MISCIBILITY GAP FROM THE RECIPROCAL REACTION ALONE

A solid solution (A,B)(C,D) can separate into two phases even when each of its four bounding binaries mixes ideally. This guide derives the spinodal and the top of the miscibility gap. At each "Predict" line, stop and answer before reading on.

1. Premises and conventions

The film is one crystal structure with two sublattices. Each formula unit has one metal site, filled by A or B, and one nonmetal site, filled by C or D. There are no vacancies and no exchange of atoms between the sublattices. Let x be the fraction of B on the metal sites and y the fraction of D on the nonmetal sites. All energies are per mole of formula units.

Temperature and pressure are fixed, and the film is closed: it exchanges no atoms with the gas. Strain and interface energies are left out of the model. Occupation is random on each sublattice and independent between them. The non-configurational Gibbs energy is the average of the four end-member values, weighted by the occupation probabilities:

G_ref = (1−x)(1−y) G_AC + x(1−y) G_BC + (1−x)y G_AD + xy G_BD.

Counting the arrangements on each sublattice and applying Stirling's formula for many sites gives the ideal entropy. The total is

G = G_ref + RT [x ln x + (1−x) ln(1−x) + y ln y + (1−y) ln(1−y)].

The exchange reaction BC + AD → AC + BD has the Gibbs energy

G_rec = G_AC + G_BD − G_BC − G_AD.

It is taken as nonzero and independent of temperature.

2. The four edges are ideal

Predict: does G_rec appear on the edge y = 0?

It does not. There

G = (1−x) G_AC + x G_BC + RT [x ln x + (1−x) ln(1−x)],

a straight line plus ideal mixing. The other three edges have the same form. The curvature along an edge in x is RT/[x(1−x)], and along an edge in y it is RT/[y(1−y)]. Both are positive, so no bounding binary separates at any T > 0.

3. Where the reciprocal energy enters

Multiplying out G_ref gives

G_ref = G_AC + x(G_BC − G_AC) + y(G_AD − G_AC) + xy G_rec.

The first three terms are linear in composition and have no second derivatives. Therefore

∂²G/∂x² = RT/[x(1−x)],
∂²G/∂y² = RT/[y(1−y)],
∂²G/∂x∂y = G_rec.

Predict: can a positive curvature along x and a positive curvature along y guarantee stability?

They cannot, because a fluctuation may change both fractions together. Let equal amounts of material move to (x+δx, y+δy) and (x−δx, y−δy). The average composition is unchanged, the linear terms cancel, and to second order the Gibbs energy changes by

ΔG = ½ { RT δx²/[x(1−x)] + 2 G_rec δx δy + RT δy²/[y(1−y)] }.

The cross term is negative when δx δy has the sign opposite to G_rec. For G_rec < 0 the two fractions rise together, towards BD in one region and AC in the other. For G_rec > 0 the regions move towards BC and AD. In both cases the favoured pair is the one with the lower summed Gibbs energy.

4. The spinodal

The quadratic form is positive for every nonzero fluctuation if its diagonal coefficients and its determinant are positive. The diagonal coefficients are positive, so the determinant decides:

(RT)²/[x(1−x)y(1−y)] − G_rec² > 0.

The spinodal is where this expression vanishes:

(RT)² = x(1−x) y(1−y) G_rec².

Taking the positive root,

T_s(x,y) = (|G_rec|/R) √[x(1−x)y(1−y)].

Above T_s the composition is locally stable; below it, some fluctuation lowers G.

Predict: which composition has the highest spinodal temperature?

Since x(1−x) = 1/4 − (x−1/2)², this factor is largest at x = 1/2, where it equals 1/4. The same holds for y. Hence the maximum is at x = y = 1/2:

T_c = |G_rec|/(4R).

The sign of G_rec selects the pair of phases, but not T_c.

5. Is T_c also the top of the miscibility gap?

A spinodal tests small fluctuations. A miscibility gap concerns separation into phases of any composition, so it needs its own argument.

For T > T_c the determinant is positive at every interior composition. G is then strictly convex, and the average G of two different phases lies above the G of the uniform film with the same average composition. There is no gap.

For T < T_c, put u = x − 1/2 and v = y − 1/2. Then

G = (terms linear in x and y) + g(u,v),
g(u,v) = G_rec uv + RT [s(u) + s(v)],
s(u) = (1/2+u) ln(1/2+u) + (1/2−u) ln(1/2−u).

The linear terms have the same total for every split of a given average composition, so g alone decides the comparison.

Predict: where are the minima of g if G_rec < 0?

Let σ be the sign of G_rec. Because (u + σv)² ≥ 0,

G_rec uv ≥ −|G_rec| (u² + v²)/2,

with equality when v = −σu. It follows that

g(u,v) ≥ f(u) + f(v), where f(u) = RT s(u) − |G_rec| u²/2.

Now minimise f. Since ds/du = 2 artanh(2u), writing m = 2u gives

df/du = 2RT [artanh m − (T_c/T) m].

The ratio artanh(m)/m = 1 + m²/3 + m⁴/5 + … increases from 1 without bound as m goes from 0 to 1. For T < T_c there is therefore one positive root m₀, given by

m₀ = tanh(m₀ T_c/T).

The derivative is negative between 0 and m₀ and positive above m₀. As f is even, its two equal minima are at u = ±m₀/2.

The lower bound on g is reached when both u and v sit at minima of f and v = −σu. For G_rec < 0 this means u = v, which answers the question: the minima are at

x = y = (1−m₀)/2 and x = y = (1+m₀)/2.

For G_rec > 0 they are at x = (1±m₀)/2 with y = 1 − x.

Both minima of g have the same height, and no other composition lies lower. They are the coexisting phases for every average composition on the line between them. That line contains the centre x = y = 1/2, so a gap exists at every temperature 0 < T < T_c. Its top is T_c = |G_rec|/(4R), the same as the top of the spinodal.

6. Illustration: a (Ti,Zr)(C,N) hard coating

Take A = Ti, B = Zr, C = carbon and D = nitrogen. Then x is the Zr fraction of the metal, y is the N fraction of the nonmetal, and

G_rec = G_TiC + G_ZrN − G_ZrC − G_TiN.

For a model coating, G_rec is assumed to be −12 kJ/mol. The results below belong to this model. The coating has x = y = 1/2 and is considered at 700 K and at 300 K.

Predict: which pair of phases is favoured, TiC-rich with ZrN-rich, or TiN-rich with ZrC-rich?

The negative sign favours TiC-rich with ZrN-rich. The top of the gap is

T_c = |G_rec|/(4R) = 361 K.

At 700 K the coating is above T_c, and the uniform solution is stable against separation. At 300 K it is below T_c. On the line x = y the spinodal condition becomes x(1−x) = RT/|G_rec|, with the roots

x = 0.295 and x = 0.705.

The centre lies between them, so the uniform coating is unstable to small fluctuations.

The equation for m₀ gives m₀ = 0.662. The equilibrium phases at 300 K are:

TiC-rich phase: x = y = 0.169
ZrN-rich phase: x = y = 0.831

The centre is midway between these compositions, so the phases form in equal molar amounts. Separation changes the Gibbs energy by 2[f(m₀/2) − f(0)] = −123 J/mol. The negative value confirms that the two-phase coating has the lower Gibbs energy, although all four bounding binaries are ideal.

Composition x = y is varied from TiC to ZrN in the plot, which shows the boundary of the miscibility gap and the spinodal for G_rec fixed at −12 kJ/mol. The two curves touch at the centre, at T_c, and everywhere else the spinodal lies inside the gap. The horizontal line at 300 K cuts the outer curve at the two equilibrium phases and the inner curve at the limits of local stability.

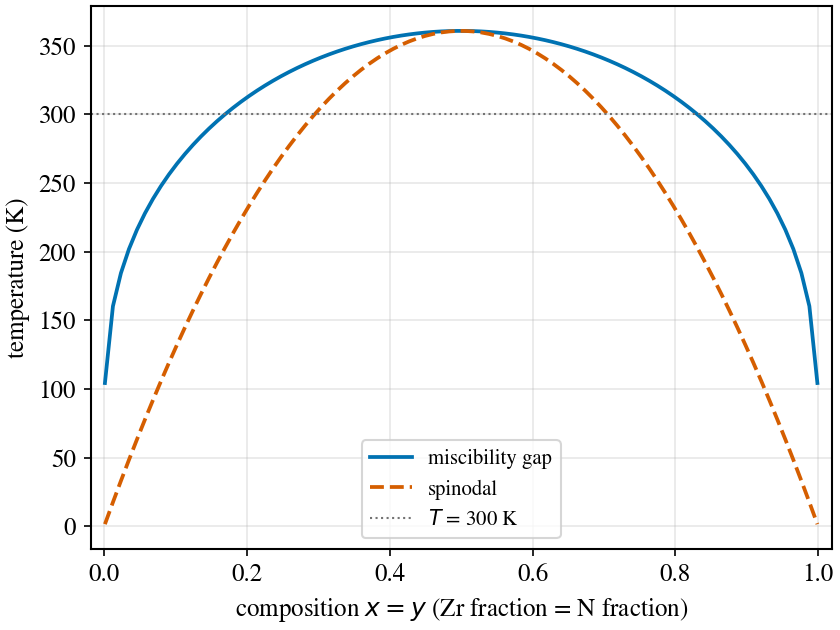

